# Pauling's estimate of the residual entropy under the ice rules

## 1. Premises and conventions

**P1 (network).** Oxygen atoms occupy the $N$ vertices of a finite graph. Four bonds end at each vertex, and no bond joins a vertex to itself. Crystals are closed by periodic boundary conditions. Each bond has two ends, so there are $4N/2=2N$ bonds.

**P2 (first ice rule).** Each bond carries one proton, in one of two positions: near one end or near the other. A configuration is the list of occupied positions.

**P3 (second ice rule).** Each vertex has two near protons and so forms an H₂O molecule.

**P4 (equal weights).** All configurations that obey P2 and P3 have the same energy and the same probability. All others are excluded.

Let $\Omega$ be the number of allowed configurations. Boltzmann's formula defines the residual entropy $S_0$, and with it the number of states per vertex $w$ and the entropy $s_0$ per mole of vertices:

$$S_0=k_B\ln\Omega,\qquad w=\Omega^{1/N},\qquad s_0=\frac{N_A S_0}{N}=R\ln w. \tag{1}$$

Here $R=N_Ak_B$ is the gas constant. $S_0$ counts proton arrangements and contains no vibrational part.

**Arrows.** Draw on each bond an arrow that points to the end with the near proton. For a bond $e$ at vertex $v$ put $\sigma_{v,e}=+1$ if the arrow points into $v$, and $\sigma_{v,e}=-1$ if it points out. An arrow that enters one end of its bond leaves the other, so P2 reads

$$\sigma_{u,e}=-\sigma_{v,e}\qquad\text{for the bond } e \text{ joining } u \text{ and } v. \tag{2}$$

P3 becomes "two in, two out":

$$Q_v\equiv\sum_{e\ \text{at}\ v}\sigma_{v,e}=0. \tag{3}$$

Let $\chi_v=1$ if $Q_v=0$, and $\chi_v=0$ otherwise. Then

$$\Omega=\sum_{\text{arrow states}}\ \prod_{v}\chi_v. \tag{4}$$

## 2. The Pauling count

**Step 1: impose P2 alone.** Each of the $2N$ bonds has two states, which gives $2^{2N}$ arrow states. Treat them as equally probable, and write $\langle\dots\rangle$ for the average over them. Equation (4) becomes

$$\Omega=2^{2N}\Big\langle\prod_v\chi_v\Big\rangle. \tag{5}$$

**Step 2: examine one vertex.** Its four bonds have $2^4=16$ states. Of these, $\binom4m$ have $m$ inward arrows, and $Q_v=2m-4$.

| Inward arrows $m$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $Q_v$ | −4 | −2 | 0 | 2 | 4 |
| Number of states | 1 | 4 | 6 | 4 | 1 |

Six states obey (3), so

$$\langle\chi_v\rangle=\frac{6}{16}=\frac38. \tag{6}$$

**Step 3: factorise.** Pauling's approximation treats the $N$ vertex conditions as independent events. It replaces the average of the product in (5) by the product of the averages:

$$\Omega_P=2^{2N}\left(\frac{6}{16}\right)^N=\left(\frac32\right)^N. \tag{7}$$

By (1),

$$w_P=\frac32,\qquad S_P=Nk_B\ln\frac32,\qquad s_P=R\ln\frac32. \tag{8}$$

Numerically $s_P$ = 3.371 J/(mol K) per mole of vertices. The count used the four bonds per vertex and nothing else about the graph, so (8) is the same for every network that obeys P1.

**The same count in reverse order.** Impose P3 first, and let every vertex choose its two near protons freely: $6^N$ states. A given bond end is occupied in 3 of the 6 states of its vertex. A bond therefore holds one proton, as P2 demands, with probability $\frac12\cdot\frac12+\frac12\cdot\frac12=\frac12$. Treating the $2N$ bond conditions as independent gives $6^N(1/2)^{2N}=(3/2)^N$, which is (7).

## 3. Trees and rings

To test Step 3, take open clusters. Each vertex still has four bonds, but some bonds dangle: their outer end carries no condition. For a cluster with $N$ vertices and $B$ bonds, Steps 1 to 3 give $\Omega_P=2^B(3/8)^N$.

**Tree.** A tree has $N-1$ inner bonds and $4N-2(N-1)=2N+2$ dangling ones, so $B=3N+1$ and $\Omega_P=2\cdot3^N$.

For the direct count, start at any vertex, which has 6 states, and work outwards. Each further vertex is reached with one arrow already fixed, and 3 of its 6 states agree with that arrow. Hence

$$\Omega=6\cdot3^{N-1}=2\cdot3^N=\Omega_P.$$

On a tree the factorisation makes no error.

**Ring.** Take $\ell$ vertices on a closed ring, each with two dangling bonds. Then $B=3\ell$ and $\Omega_P=3^\ell$.

For the direct count, label each ring arrow clockwise or anticlockwise.

- If the two ring arrows at a vertex have the same sense, one enters and one leaves. The dangling pair must also be one in, one out: 2 ways.
- If they have opposite senses, both enter or both leave. The dangling pair is then fixed: 1 way.

These numbers form a transfer matrix with eigenvalues 3 and 1, and

$$\Omega=\operatorname{Tr}\begin{pmatrix}2&1\\1&2\end{pmatrix}^{\ell}=3^\ell+1=\Omega_P\left(1+3^{-\ell}\right). \tag{9}$$

A closed loop thus correlates the vertex conditions, and it raises the count.

## 4. The loop expansion

Return to a closed network that obeys P1.

### The vertex condition as a polynomial

Call the four variables at one vertex $\sigma_1,\dots,\sigma_4$. The 16 products $\sigma_T=\prod_{i\in T}\sigma_i$, one for each subset $T$ of the four bonds, are orthonormal under the average over the 16 states. They therefore form a basis for functions of these states:

$$\chi=\sum_T c_T\,\sigma_T,\qquad c_T=\langle\chi\,\sigma_T\rangle=\frac38\,\overline{\sigma_T}.$$

The bar is the mean over the six allowed states. There are four cases.

- $T$ empty: $\overline{\sigma_T}=1$.
- $T$ of size 1 or 3: reversing all four arrows permutes the allowed states and changes the sign of $\sigma_T$. So $\overline{\sigma_T}=0$.
- $T$ of size 2: in an allowed state $0=Q^2=4+2\sum_{i<j}\sigma_i\sigma_j$, so the six pair products add up to $-2$. They have equal means by symmetry, so $\overline{\sigma_T}=-1/3$.
- $T$ of size 4: an allowed state has two factors $-1$, so $\overline{\sigma_T}=1$.

Therefore

$$\chi=\frac38\left[1-\frac13\sum_{i<j}\sigma_i\sigma_j+\sigma_1\sigma_2\sigma_3\sigma_4\right]. \tag{10}$$

Check: the bracket equals $1+\frac23+1=\frac83$ for $Q=0$, $1-0-1=0$ for $Q=\pm2$, and $1-2+1=0$ for $Q=\pm4$. Keeping the first term of the bracket and dropping the others reproduces (7).

### Averaging over the bonds

Insert (10) in (5) and multiply out. A term of the product selects, at each vertex, 0, 2 or 4 bond ends, with coefficient $1$, $-1/3$ or $1$ respectively.

Different bonds are independent under $\langle\dots\rangle$, so the average of a term is a product over bonds. For the bond $e$ joining $u$ and $v$:

- neither end selected: factor $1$;
- one end selected: factor $\langle\sigma_{v,e}\rangle=0$;
- both ends selected: factor $\langle\sigma_{u,e}\sigma_{v,e}\rangle=-1$, by (2).

A term survives if each bond is selected at both ends or at neither. The selected bonds then form an *even subgraph* $G$: a set of bonds of which 0, 2 or 4 meet at each vertex. Each even subgraph arises from one term.

Let $G$ have $|G|$ bonds, $n_2(G)$ vertices where two of them meet, and $n_4(G)$ vertices where four meet. Its contribution is

$$(-1)^{|G|}\left(-\frac13\right)^{n_2}1^{\,n_4}.$$

### The sign

Count the bond ends of $G$ in two ways: $2|G|=2n_2+4n_4$. So $|G|=n_2+2n_4$, and the total sign is

$$(-1)^{|G|+n_2}=(-1)^{2n_2+2n_4}=+1.$$

This holds whether the loops of the network have even or odd length. The result is the identity

$$\boxed{\ \Omega=\left(\frac32\right)^N\Lambda,\qquad \Lambda=\sum_{G\ \text{even}}3^{-n_2(G)}\ } \tag{11}$$

The sum is finite, so no question of convergence arises. A single loop of length $\ell$ has $n_2=\ell$ and contributes $3^{-\ell}$, as in (9).

### Pauling's value is a lower bound

The empty subgraph contributes 1 to $\Lambda$, and every other term is positive. Hence, for every network that obeys P1 to P4,

$$\Omega\ge\left(\frac32\right)^N,\qquad s_0\ge R\ln\frac32. \tag{12}$$

In particular, allowed configurations exist on every such network, and $S_0$ grows at least in proportion to $N$.

### Check on a solvable chain

Put $N\ge3$ vertices on a ring, and join each pair of neighbours by two bonds, called a link. This network obeys P1.

*Direct count.* Define the flux of a link as the number of its clockwise arrows minus the number of its anticlockwise ones. Rule (3) says that the two links at a vertex have equal flux, so all links have the same flux. Flux $+2$ and flux $-2$ give one configuration each. Flux 0 leaves two states per link. So $\Omega=2^N+2$.

*Loop sum.* In an even subgraph, the numbers of bonds taken from adjacent links have the same parity. There are two classes.

- One bond is taken from every link. There are $2^N$ such subgraphs, each with $n_2=N$. They contribute $(2/3)^N$.
- Each link is empty or full. A vertex has weight 1 between like links and $1/3$ between unlike links. The transfer matrix has diagonal entries 1 and off-diagonal entries $1/3$, hence eigenvalues $4/3$ and $2/3$. This class contributes $(4/3)^N+(2/3)^N$.

Equation (11) gives

$$\Omega=\left(\frac32\right)^N\left[\left(\frac43\right)^N+2\left(\frac23\right)^N\right]=2^N+2,$$

in agreement with the direct count. On this chain $w\to2$ as $N\to\infty$. The coordination number therefore does not fix $w$ at $3/2$, and $\Lambda$ has to be examined for each network.

## 5. Mapping to spin ice

Let the network be bipartite: its vertices fall into classes A and B, and every bond joins an A to a B. Place an Ising spin $\tau_e=\pm1$ on each bond, with $\tau_e=+1$ if the arrow points to the A end. Then $\sigma_{v,e}=\tau_e$ at A vertices and $\sigma_{v,e}=-\tau_e$ at B vertices.

The four spins around a vertex form a tetrahedron, and each spin belongs to two tetrahedra. Define nearest-neighbour spin ice by a coupling $J>0$ between every two spins of a tetrahedron:

$$H=J\sum_v\ \sum_{e<f\ \text{at}\ v}\tau_e\tau_f.$$

At either kind of vertex $\tau_e\tau_f=\sigma_{v,e}\sigma_{v,f}$. The six pair products add up to $(Q_v^2-4)/2$, so

$$H=\frac J2\sum_vQ_v^2-2NJ. \tag{13}$$

The first term is non-negative, and it vanishes when (3) holds at every vertex. Such states exist by (12). The ground states are therefore the $\Omega$ ice configurations, and every other state lies at least $2J$ higher. As $T\to0$ at fixed $N$, the canonical distribution becomes uniform over the ground states, and the entropy tends to $k_B\ln\Omega$.

There are $2N$ spins for $N$ vertices. The Pauling entropy per mole of spins is thus half of (8):

$$s_P^{\text{spin}}=\frac R2\ln\frac32. \tag{14}$$

Numerically $s_P^{\text{spin}}$ = 1.686 J/(mol K). By (12) this too is a lower bound.

## 6. Bounds on the diamond net

**P5 (diamond net).** The A vertices form a face-centred cubic lattice with cube edge $a$. Each is bonded to four B vertices, at the displacements

$$\mathbf t_0=\tfrac a4(1,1,1),\quad \mathbf t_1=\tfrac a4(1,-1,-1),\quad \mathbf t_2=\tfrac a4(-1,1,-1),\quad \mathbf t_3=\tfrac a4(-1,-1,1).$$

The periodic box has $L\times L\times L$ cubic cells, with $L\ge2$. A cell holds four A and four B vertices, so $N=8L^3$. The bond length is $d=\sqrt3\,a/4$.

### The shortest loops

A walk from an A vertex takes steps $+\mathbf t_i$ and $-\mathbf t_j$ in turn, so a loop has even length. Two successive steps with the same index retrace one bond. In a loop, therefore, neighbouring indices differ, the last and the first included.

Each step changes each coordinate by $\pm a/4$. A loop that winds round the box needs at least $4L\ge8$ steps, so for shorter loops the displacements add up to zero.

Write this sum as $\sum_i\mu_i\mathbf t_i=0$, with integers $\mu_i$. Any three of the $\mathbf t_i$ are linearly independent and all four add up to zero, so the $\mu_i$ are equal. There are as many plus steps as minus steps, so $\sum_i\mu_i=0$, and each $\mu_i$ vanishes. Each index thus occurs equally often among the plus steps and the minus steps.

- Length 4, indices $(i,j,k,l)$: $i$ must equal $j$ or $l$. Both are its neighbours, so there is no such loop.
- Length 6, indices $(i,j,k,l,m,n)$: $i$ differs from $j$ and $n$, so $i=l$. Likewise $k=n$ and $m=j$. The sequence is $(i,j,k,i,j,k)$ with $i,j,k$ distinct.

There are $4\cdot3\cdot2=24$ such sequences. Each hexagon is traced in two directions, so 12 hexagons pass through each A vertex. Reversing all $\mathbf t_i$ gives the same count for B vertices.

Fixing the first index leaves $3\cdot2=6$ sequences, so each bond lies in 6 hexagons. A hexagon has six vertices, so the net contains $12N/6=2N$ hexagons. Each has the weight

$$\lambda=3^{-6}$$

in (11).

### How many hexagons touch a given one

Say that two hexagons touch if they share a vertex. Fix a hexagon $h$, and let another share $p$ vertices and $q$ bonds with it.

If the two touch, their common part is a proper part of the ring $h$. It consists of separate paths, where a lone vertex counts as a path. Each path has one more vertex than it has bonds, so $p-q\ge1$.

Now sum over all hexagons other than $h$. Each of the six vertices of $h$ lies in 11 others, and each of its six bonds lies in 5 others. So $\sum p=6\cdot11$ and $\sum q=6\cdot5$. The number $\Delta$ of hexagons that touch $h$ obeys

$$\Delta\le\sum(p-q)=6\,(11-5)=36. \tag{15}$$

### A sharper lower bound

Call a set of hexagons a *family* if no two of them touch. The union of a family of $r$ hexagons is an even subgraph with $n_2=6r$ and weight $\lambda^r$. Different families give different subgraphs, because the hexagons are the connected pieces of the union.

Number the hexagons $h_1,\dots,h_{2N}$. Let $\Xi_k$ be the total weight of the families drawn from the first $k$, the empty family included, so that $\Xi_0=1$. All terms of (11) are positive, so dropping the other subgraphs gives $\Lambda\ge\Xi_{2N}$.

A family drawn from the first $k$ hexagons either omits $h_k$ or contains it:

$$\Xi_k=\Xi_{k-1}+\lambda\,\Xi'_{k-1}.$$

Here $\Xi'_{k-1}$ is the part of $\Xi_{k-1}$ that comes from families with no member touching $h_k$.

The families in $\Xi_{k-1}$ that contain a particular $h_j$ have total weight at most $\lambda\,\Xi_{k-1}$. The reason is that removing $h_j$ turns them into distinct families and takes one factor $\lambda$ from each. By (15), at most 36 hexagons $h_j$ touch $h_k$. Subtracting their families gives

$$\Xi'_{k-1}\ge(1-36\lambda)\,\Xi_{k-1},\qquad\text{so}\qquad \Xi_k\ge\left[1+\lambda(1-36\lambda)\right]\Xi_{k-1}.$$

Apply this $2N$ times, insert the result in (11), and take the $N$th root:

$$w\ge w_-\equiv\frac32\left[1+\lambda(1-36\lambda)\right]^2. \tag{16}$$

Since $36\lambda<1$, the bound exceeds $3/2$: its value is $w_-$ = 1.5039. It does not depend on $L$. On the diamond net the entropy per vertex therefore stays above Pauling's value by a finite amount as $L\to\infty$.

### An upper bound

The vertices lie in $4L$ planes perpendicular to the $z$ axis, with spacing $a/4$ and $2L^2$ vertices in each. Two of the $\mathbf t_i$ have a positive $z$ component and two a negative one. Each vertex thus has two bonds to the plane below and two to the plane above.

Fix the $4L^2$ arrows just below one plane, in one of $2^{4L^2}$ ways. Then work upwards, plane by plane.

Each vertex is reached with its two lower arrows fixed. As in Section 3, its upper pair has 2 allowed states if the lower pair is one in, one out, and 1 allowed state otherwise. In the last plane the upper arrows are already fixed by periodicity, which cannot increase the count. Hence $\Omega\le2^{4L^2}\,2^N$. With $N=8L^3$,

$$w\le2^{\,1+1/(2L)}. \tag{17}$$

Under P1 to P5, equations (8), (16) and (17) combine to

$$R\ln\frac32<R\ln w_-\le s_0\le\left(1+\frac1{2L}\right)R\ln2. \tag{18}$$

## 7. Numerical illustration: models of ice Ic and ice VII

Two model crystals are defined by the following assumed structures. Both obey P1 to P4, and all the results below are those of the models.

**Model Ic (cubic ice).** The oxygen atoms form one diamond net, as in P5. The box holds $N_{\text{Ic}}=8L^3$ molecules.

**Model VII (high-pressure ice VII).** The oxygen atoms form two diamond nets, the second shifted by $\tfrac a2(1,0,0)$, with no bond between the nets. The box holds $N_{\text{VII}}=16L^3$ molecules.

In model VII the A vertices of the two nets together form a simple cubic lattice of spacing $a/2$. The B vertices lie at the centres of its cubes, so the oxygen lattice is body-centred cubic. Each atom has eight nearest neighbours, at $\pm\mathbf t_i$, and is bonded to the four that belong to its own net. P1 counts bonds, so (7) applies with the same factor $6/16$.

Each vertex condition in model VII involves the arrows of a single net. The sum (4) therefore splits into one factor per net:

$$\Omega_{\text{VII}}=\Omega_{\text{Ic}}^2,\qquad w_{\text{VII}}=\left(\Omega_{\text{Ic}}^2\right)^{1/(2N_{\text{Ic}})}=w_{\text{Ic}}. \tag{19}$$

The two models have the same molar residual entropy. This equality does not use Pauling's approximation, and it carries the bounds (18) over to model VII.

Take $L$ = 10⁷ and an assumed bond length $d$ = 0.28 nm, the same in both models. Then $a=4d/\sqrt3$ = 0.647 nm, and the box has the volume $V=(La)^3$ = 0.270 cm³. The number densities $n=N/V$ are

$$n_{\text{Ic}}=\frac{8}{a^3}=\frac{3\sqrt3}{8d^3},\qquad n_{\text{VII}}=2n_{\text{Ic}}.$$

By (8), the Pauling entropy per unit volume is $S_P/V=nk_B\ln(3/2)$.

| Quantity | Model Ic | Model VII |
|---|---|---|
| Molecules $N$ | 8.00 × 10²¹ | 1.60 × 10²² |
| Number density $n$ (cm⁻³) | 2.96 × 10²² | 5.92 × 10²² |
| Pauling entropy $S_P$ of the box (J/K) | 0.0448 | 0.0896 |
| $S_P/V$ (J/(cm³ K)) | 0.166 | 0.331 |
| Pauling molar entropy $s_P$ (J/(mol K)) | 3.371 | 3.371 |
| Lower bound on $s_0$ from (16) (J/(mol K)) | 3.393 | 3.393 |
| Upper bound on $s_0$ from (17) (J/(mol K)) | 5.763 | 5.763 |

At equal bond length, model VII holds twice the residual entropy of model Ic per unit volume. Per mole the two are equal, so proton disorder contributes nothing to the difference of their molar entropies. In both, the residual entropy exceeds the Pauling estimate of 3.371 J/(mol K) by at least 0.64 per cent.

The window left for $s_0$ narrows only slightly as the box grows: its lower edge stays 0.64 per cent above Pauling's value, while its upper edge falls from 114 per cent at $L=2$ towards 71 per cent. The curves are the bounds (16) and (17), drawn as the relative excess $(s_0-s_P)/s_P$ against $L$ on logarithmic axes. They hold for both models and do not depend on the bond length.

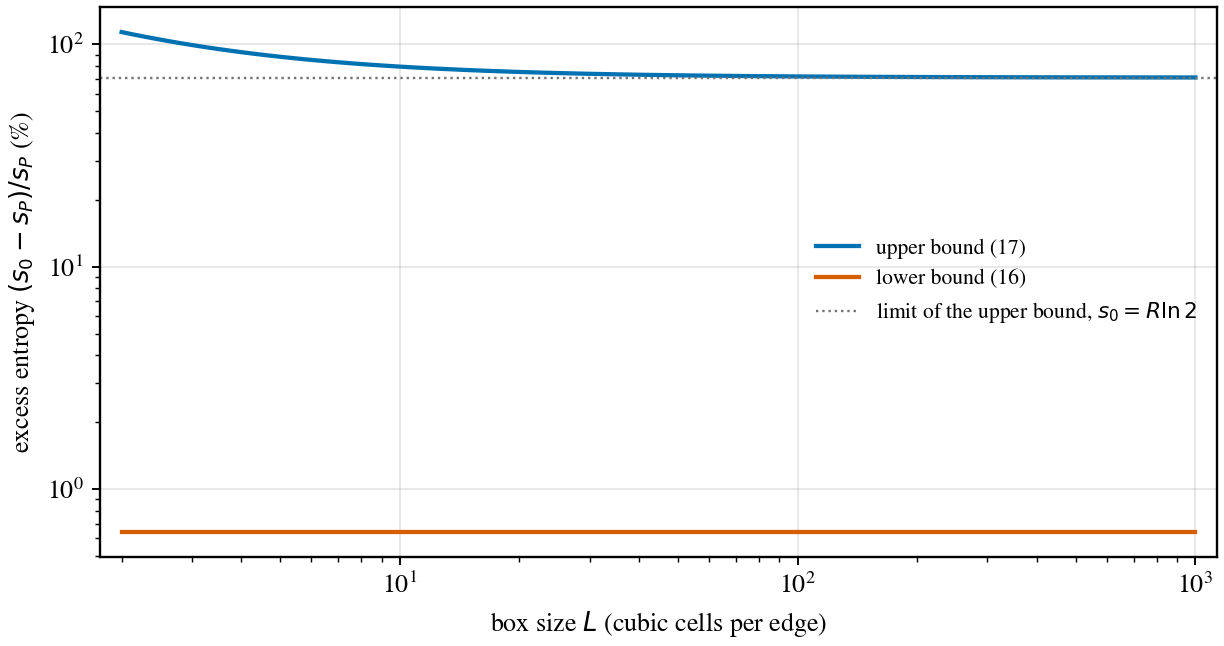

